# Combined correction: limits and scaling in the fcc empty lattice

The combined correction restores the norm that a muffin-tin-orbital calculation loses when it integrates over spheres instead of cells and truncates the angular momentum. For a given empty-lattice level, its size depends on the wave vector and the sphere radius, both scaled by the cell size, and on the angular cutoff.

## Conventions and dimensions

Take one atom per cell of volume $\Omega=4\pi w^3/3$, nearest-neighbour distance $d$, and spheres of radius $s<d$ with filling $f=(s/w)^3$. *Atomic spheres* have $s=w$ and *touching spheres* have $s=d/2$. Partial waves with $l\le\lambda$ feel a spherical potential inside the sphere. The rest of the wave function, including the higher partial waves, feels a constant $V_0$.

Energies are written as $\epsilon=2m(E-V_0)/\hbar^2$. Envelopes solve $(\nabla^2+\kappa^2)\chi=0$. A dot means $\partial/\partial\kappa^2$ at fixed $\epsilon$, and a prime means $\partial/\partial\epsilon$ at fixed $\kappa^2$. The Wronskian is $W\{g,h\}=s^2(g\,\partial_rh-h\,\partial_rg)$ at $r=s$. With spherical Bessel and Neumann functions $j_l$ and $y_l$, and $(-1)!!=1$, define

$$J_l=\frac{(2l-1)!!}{2(\kappa s)^l}\,j_l(\kappa r),\qquad K_l=-\frac{(\kappa s)^{l+1}}{(2l-1)!!}\,y_l(\kappa r),\qquad W\{K_l,J_l\}=\frac s2 .$$

A subscript $L=(l,m)$ attaches the real harmonic $Y_L$. With $\mathbf q=\mathbf k+\mathbf G$ running over the shifted reciprocal lattice, the Bloch envelope and its expansion for $r<d$ are

$$\chi_L=\frac{4\pi s^{l+1}}{(2l-1)!!\,\Omega}\sum_{\mathbf q}\frac{(-iq)^lY_L(\hat{\mathbf q})}{q^2-\kappa^2}\,e^{i\mathbf q\cdot\mathbf r}=K_L-\sum_{L'}J_{L'}S_{L'L}.\tag{1}$$

This defines the Hermitian structure constants $S$. The regular radial solution $\phi_l(\epsilon,r)$ joins $K_l-P_lJ_l$ in value and slope when the potential function is $P_l=W\{\phi_l,K_l\}/W\{\phi_l,J_l\}$. A combination $\sum_Lb_L\chi_L$ therefore matches the partial waves if

$$[P(\epsilon,\kappa^2)-S(\mathbf k,\kappa^2)]\,b=0,\qquad l\le\lambda .\tag{2}$$

Call the root $\epsilon(\kappa^2)$. The uncorrected level is $\epsilon_A=\epsilon(0)$.

$P$ and $S$ are dimensionless, so $\dot P$, $\dot S$ and $P'$ are areas and their ratios are pure numbers. In the empty lattice, where the potential is $V_0$ everywhere, relative level errors are functions of $\mathbf kw$, $s/w$ and $\lambda$. At fixed values of these, absolute errors scale with the lattice constant $a$ as $\hbar^2/(ma^2)$.

## The overlap from Green's theorem

Apply Green's second identity to two envelopes with different $\kappa^2$, and let the two values merge. The cell faces cancel by the Bloch condition. The overlap over the cell minus the sphere is then $W\{\chi^*,\dot\chi\}$, integrated over angles, with $\dot\chi=\dot K-\dot JS-J\dot S$. For $s>d/2$ the difference of the two volumes is a signed integral.

Each channel with $l>\lambda$ contributes a term $S^\dagger W\{J,\dot J\}S$. Its norm inside the sphere cancels this term, because $\int_0^sJ_l^2r^2dr=-W\{J_l,\dot J_l\}$. The overlap in the cell minus the sphere, plus the omitted high $l$, is thus a matrix within $l\le\lambda$:

$$Q=W\{K,\dot K\}-AS-SA+SCS-\frac s2\dot S .$$

Here $A=W\{K,\dot J\}=W\{J,\dot K\}$ and $C=W\{J,\dot J\}$ are diagonal. Differentiating the matching condition $W\{\phi,K-PJ\}=0$ gives

$$\frac s2\dot P=W\{K,\dot K\}-2AP+CP^2 .\tag{3}$$

With $M=S-P$ and $B=A-CP$, it follows that

$$Q=\frac s2(\dot P-\dot S)-BM-MB+MCM .$$

The last three terms drop out of $b^\dagger Qb$ when $b$ solves (2), since then $Mb=0$. The same Green identity gives the norm of a matched partial wave inside the sphere as $sP'_l/2$. Normalising these waves to one, with $\Delta_l=1/P'_l$, we obtain to zeroth order in $M$

$$O_{cc}=\sqrt\Delta\,(\dot P-\dot S)\sqrt\Delta,\qquad O\equiv\langle O_{cc}\rangle=\frac{b^\dagger(\dot P-\dot S)b}{b^\dagger P'b}.\tag{4}$$

For $\kappa=0$ the envelopes obey $\nabla^2\chi=0$. The Hamiltonian therefore gains $V_0O_{cc}$ while the overlap gains $O_{cc}$. Writing $O_0$ for $O$ at $\kappa=0$, the Rayleigh quotient is $E_R=(E_A+V_0O_0)/(1+O_0)$, or

$$\epsilon_R=\frac{\epsilon_A}{1+O_0},\qquad E_R-E_A=-(E_A-V_0)\,(O_0-O_0^2+\dots).\tag{5}$$

The linear shift $-(E_A-V_0)O_0$ gives the level $\epsilon_R(1-O_0^2)$, so it requires $O_0^2\ll1$.

For $s\le d/2$, $Q$ is a Gram matrix and the trial function has continuous value and slope. The variational principle then gives $\epsilon_0\le\epsilon_R<\epsilon_A$ for the lowest empty-lattice level $\epsilon_0=k^2$, with $\mathbf k\ne0$ in the first zone.

## Ingredients for the empty lattice

The radial solution is $j_l(zr/s)$ with $z=s\sqrt\epsilon$. The envelopes expand as

$$K_l=\Big(\frac sr\Big)^{l+1}\Big[1+\frac{\kappa^2r^2}{2(2l-1)}+\dots\Big],\qquad J_l=\frac{(r/s)^l}{2(2l+1)}\Big[1-\frac{\kappa^2r^2}{2(2l+3)}+\dots\Big].$$

At $\kappa=0$, with Bessel functions of argument $z$ and $j_{-1}=\cos z/z$, the definition of $P$ and (3) give

$$P_l=-2(2l+1)\frac{j_{l-1}}{j_{l+1}},\qquad \frac{P'_l}{s^2}=(2l+1)^2\,\frac{j_l^2-j_{l-1}j_{l+1}}{z^2j_{l+1}^2},$$

$$\frac{\dot P_l}{s^2}=\frac2{2l-1}+\frac{P_l}{2l+1}-\frac{P_l^2}{2(2l+1)^2(2l+3)} .$$

For $S$, write $1/(q^2-\kappa^2)=\int_0^\infty e^{-t(q^2-\kappa^2)}dt$ in (1) and make an Ewald split at $t=\tau$. Poisson summation turns the part $t<\tau$ into a sum over sites, and $K_L$ is subtracted from its on-site term. For $m=0$ about the axis $\hat{\mathbf k}$, with phases $i^l$ absorbed in the basis,

$$S_{l'l}=-8\pi s\,c_{l'}c_l\Big[\frac1\Omega\sum_{\mathbf q}\frac{p_{l'}p_l\,e^{-\tau(q^2-\kappa^2)}}{q^2-\kappa^2}+\delta_{l'l}\frac{\Gamma(l+\frac32)}{4\pi^2(2l+1)}\sum_{n=0}^\infty\frac{\kappa^{2n}\tau^{n-l-1/2}}{n!\,(n-l-\frac12)}\Big].\tag{6}$$

Here $c_l=\sqrt{2l+1}\,s^l/(2l-1)!!$, and $p_0=1$, $p_1=q_\parallel$, $p_2=(3q_\parallel^2-q^2)/2$, with $q_\parallel=\mathbf q\cdot\hat{\mathbf k}$. We take $\tau=$ 0.2 $(a/2\pi)^2$ and drop the off-site terms, which carry a factor of at most $e^{-d^2/4\tau}=$ 1.9 × 10⁻¹¹.

## Long waves

Take $\lambda=0$ and $k\to0$ at fixed $s$. The term $\mathbf G=0$ dominates (6):

$$S_{00}=-\frac{6f}{(ks)^2}+2\alpha_M\frac sw+\dots,\qquad \dot S_{00}=-\frac{6f}{s^2k^4}+\dots$$

The constant term defines the Madelung constant, for which (6) gives $\alpha_M=$ 1.79175 in fcc. Inserting $P_0=-6/z^2+12/5+\dots$ in (2) and (4), with $\xi=s/w$, gives

$$\epsilon_A=\frac{k^2}{f}(1+\beta),\qquad 1+O_0=\frac1f\Big[1+2\beta-\frac{(ks)^2}5\Big],\qquad \beta=\Big(\alpha_M-\frac6{5\xi}\Big)\frac{(kw)^2}3,$$

up to relative order $k^4$. At leading order $O_0=1/f-1$ is the ratio of missing volume to sphere volume, and (5) removes the wrong factor $1/f$ from the dispersion. The residual is

$$\frac{\epsilon_R}{k^2}-1=\Big(\frac{\xi^2}5+\frac2{5\xi}-\frac{\alpha_M}3\Big)(kw)^2+\dots\tag{7}$$

The bracket has derivative $2(\xi^3-1)/(5\xi^2)$, so atomic spheres minimise it. There the correction lowers the relative error from 0.197 $(kw)^2$ to $\frac13(\frac95-\alpha_M)(kw)^2=$ 0.00275 $(kw)^2$. Touching spheres have $f=$ 0.740, a limit $O_0=$ 0.350, and a coefficient 0.00858 in (7).

Near $f=1$ the volume error and the dispersion error $\beta$ of $\epsilon_A$ cross over at $|1-f|\approx$ 0.197 $(kw)^2$. The volume error dominates at longer wavelengths.

## Small spheres

Keep $\lambda=0$, fix $\mathbf k\neq0$ and let $s\to0$. By (6), $S_{00}=\sigma s$ and $\dot S_{00}=-\mu s$, where $\sigma$ and $\mu=(8\pi/\Omega)\sum_{\mathbf q}q^{-4}$ are independent of $s$. The root of (2) approaches the zero of $P_0$ at $z=\pi/2$. With $v=z^2-\pi^2/4$, the expansion there is $P_0=v-(\frac12-\pi^{-2})v^2+\dots$, and hence

$$\epsilon_A=\frac{\pi^2}{4s^2}+\frac\sigma s+\dots,\qquad O_0=\frac\mu s-2+\Big(1-\frac2{\pi^2}\Big)\mu\sigma+\dots$$

The corrected level $\epsilon_R\approx\pi^2/(4\mu s)$ still diverges, so the limits $s\to0$ and $k\to0$ do not commute. The two regimes meet where the pole term of $S_{00}$, equal to $-6\xi/(kw)^2$, is of order one, that is at $\xi\sim(kw)^2/6$.

At $X=(2\pi/a)(0,0,1)$ this crossover value is 1.00, and at $L=(\pi/a)(1,1,1)$ it is 0.754. Atomic spheres thus lie in the crossover region at both points, and we use the full sum (6) there.

## The angular cutoff

As $\kappa^2\to\epsilon_0$, the pole terms dominate (1) and the envelope becomes the free-electron state itself. Let $N$ be the fraction of its norm per cell carried by $l\le\lambda$ inside the sphere. Then $O$ tends to

$$O_*=\frac1N-1 .$$

With $x=s\sqrt{\epsilon_0}$, the partial waves of a plane wave have weights in the sphere

$$n_l=\tfrac32(2l+1)\,[j_l^2(x)-j_{l-1}(x)j_{l+1}(x)],\qquad\sum_ln_l=1 .$$

A nondegenerate plane wave has $N=f\sum_{l\le\lambda}n_l$. The power series and the asymptotic form of $j_l$ give two regimes.

- **Small $x$.** The weights are
$$n_l=\frac{3(2l+1)\,x^{2l}}{(2l+3)[(2l+1)!!]^2}\Big[1-\frac{x^2}{2l+5}+\dots\Big].$$
At $f=1$, $O_*\approx n_{\lambda+1}\propto x^{2\lambda+2}$. Raising $\lambda$ by one multiplies it by $x^2/[(2\lambda+3)(2\lambda+7)]$.

- **Large $x$.** The weights are
$$n_l=\frac{3(2l+1)}{2x^2}\Big[1-(-1)^l\frac{\sin2x}{2x}+\dots\Big].$$
Then $N\approx3f(\lambda+1)^2/(2x^2)$, and $O_*$ grows as $x^2$. This asymptote reaches the ceiling $N=f$ at $x=\sqrt{3/2}\,(\lambda+1)$, which locates the crossover.

The figure compares the full $O_*$ of a nondegenerate plane wave at $f=1$, drawn for $\lambda=0$, 1 and 2, with the two limiting power laws for $\lambda=2$: the leading term of $n_3$, proportional to $x^6$, and $2x^2/[3(\lambda+1)^2]$. The $\lambda=2$ curve bends from one law to the other around the marked crossover, $x=$ 3.67. Well below it each added partial wave reduces $O_*$ by a large factor, while well above it all three curves grow roughly as $x^2$ and a higher cutoff gains much less.

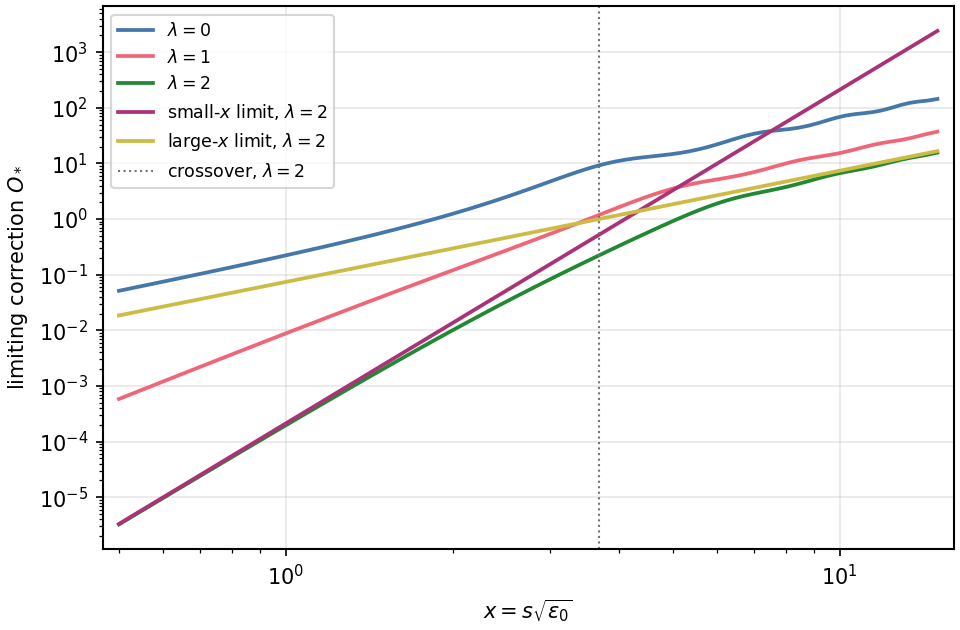

At X and L the lowest level is doubly degenerate. The states $\cos\mathbf k\cdot\mathbf r$ ($X_1$, $L_1$) contain even $l$, and the states $\sin\mathbf k\cdot\mathbf r$ ($X_4'$, $L_2'$) contain odd $l$. For them $N=2f\sum n_l$, summed over the matching parity up to $\lambda$. Averaging $1\pm\cos(2\mathbf k\cdot\mathbf r)$ over the sphere gives the limit

$$N_{\lambda\to\infty}=f\Big[1\pm\frac{3j_1(2x)}{2x}\Big],$$

with the upper sign for the cosine. A shape contribution to $O_*$ therefore survives at $f=1$ however large $\lambda$ is. It changes sign at the first zero of $j_1(2x)$, $x=$ 2.25, which lies between the atomic-sphere values $x_L=$ 2.13 and $x_X=$ 2.46. For atomic spheres $O_*$ takes these values:

| Level | $\lambda=1$ | $\lambda=2$ | $\lambda=3$ | $\lambda\to\infty$ |
|---|---|---|---|---|
| $X_1$ | 0.675 | 0.057 | 0.057 | 0.052 |
| $X_4'$ | 0.004 | 0.004 | -0.047 | -0.047 |
| $L_1$ | 0.245 | -0.036 | -0.036 | -0.037 |
| $L_2'$ | 0.069 | 0.069 | 0.040 | 0.040 |

## When the correction helps

Differentiate (2) with respect to $\kappa^2$ and multiply by $b^\dagger$. Comparison with (4) gives

$$\frac{d\epsilon}{d\kappa^2}=-O(\kappa^2).$$

The true level is the fixed point $\epsilon(\kappa^2)=\kappa^2=\epsilon_0$, where the envelopes have the right kinetic energy. Equation (5) is the fixed point of the tangent drawn at $\kappa=0$. Integrating along a smooth branch gives $\epsilon_A=\epsilon_0(1+\bar O)$, where $\bar O$ is the mean of $O$ over $0\le\kappa^2\le\epsilon_0$. Consequently

$$\frac{\epsilon_R}{\epsilon_0}-1=\frac{\bar O-O_0}{1+O_0}=\frac{\dot O(0)\,\epsilon_0}{2(1+O_0)}+\dots,$$

where $\dot O$ is the derivative along the branch. The uncorrected error measures $O$, and the corrected error measures its drift with $\kappa^2$. With $\rho=\bar O/O_0-1$, their ratio is

$$\frac{\epsilon_R-\epsilon_0}{\epsilon_A-\epsilon_0}=\frac{\rho}{(1+\rho)(1+O_0)} .$$

For $|O_0|\ll1$ this is $\rho-\rho^2+\dots$ at small $|\rho|$ and $1-1/\rho+\dots$ at large $|\rho|$. Its magnitude crosses one at $\rho=-1/2$, and below that value the correction enlarges the error.

## Numbers at X and L

Take $\lambda=2$. By symmetry the even levels couple $l=0$ to the $m=0$ component of $l=2$, and the odd levels involve the $m=0$ component of $l=1$. Equation (2) is then a $2\times2$ or a scalar problem. The last three columns are errors relative to $\epsilon_0$, in percent.

| Spheres | Level | $O_0$ | $\epsilon_A$ | $\epsilon_A(1-O_0)$ | $\epsilon_R$ |
|---|---|---|---|---|---|
| atomic | $X_1$ | 0.0170 | 3.42 | 1.66 | 1.68 |
| atomic | $X_4'$ | -0.0214 | -0.94 | 1.18 | 1.23 |
| atomic | $L_1$ | -0.0451 | -4.04 | 0.29 | 0.49 |
| atomic | $L_2'$ | 0.0157 | 3.95 | 2.31 | 2.34 |
| touching | $X_1$ | 0.148 | 22.5 | 4.4 | 6.7 |
| touching | $X_4'$ | 0.304 | 35.1 | -5.9 | 3.6 |
| touching | $L_1$ | 0.160 | 18.2 | -0.7 | 1.9 |
| touching | $L_2'$ | 0.403 | 47.4 | -12.0 | 5.1 |

The touching-sphere rows obey $\epsilon_0<\epsilon_R<\epsilon_A$. For atomic spheres the signed volume integral makes $O_0$ negative at $X_4'$ and $L_1$.

For the four atomic-sphere levels, the trapezoid estimate $\bar O\approx(O_0+O_*)/2$ reproduces the error of $\epsilon_A$ to within 0.28 percentage points. It gives $\rho=$ 1.17 for $X_1$, -0.59 for $X_4'$, -0.10 for $L_1$ and 1.69 for $L_2'$. The correction improves the three levels with $\rho>-1/2$. At $X_4'$, $O$ changes sign between $\kappa^2=0$ and $\epsilon_0$, so its contributions to $\bar O$ partly cancel and the tangent overshoots.

The even and odd levels are degenerate in the empty lattice, so any gap between them is an error of the method. For an assumed lattice constant $a=$ 0.4 nm, the true levels lie 9.40 eV (X) and 7.05 eV (L) above $V_0$. With atomic spheres, the combined correction reduces the spurious gap from 0.41 eV to 0.043 eV at X, and from 0.56 eV to 0.13 eV at L.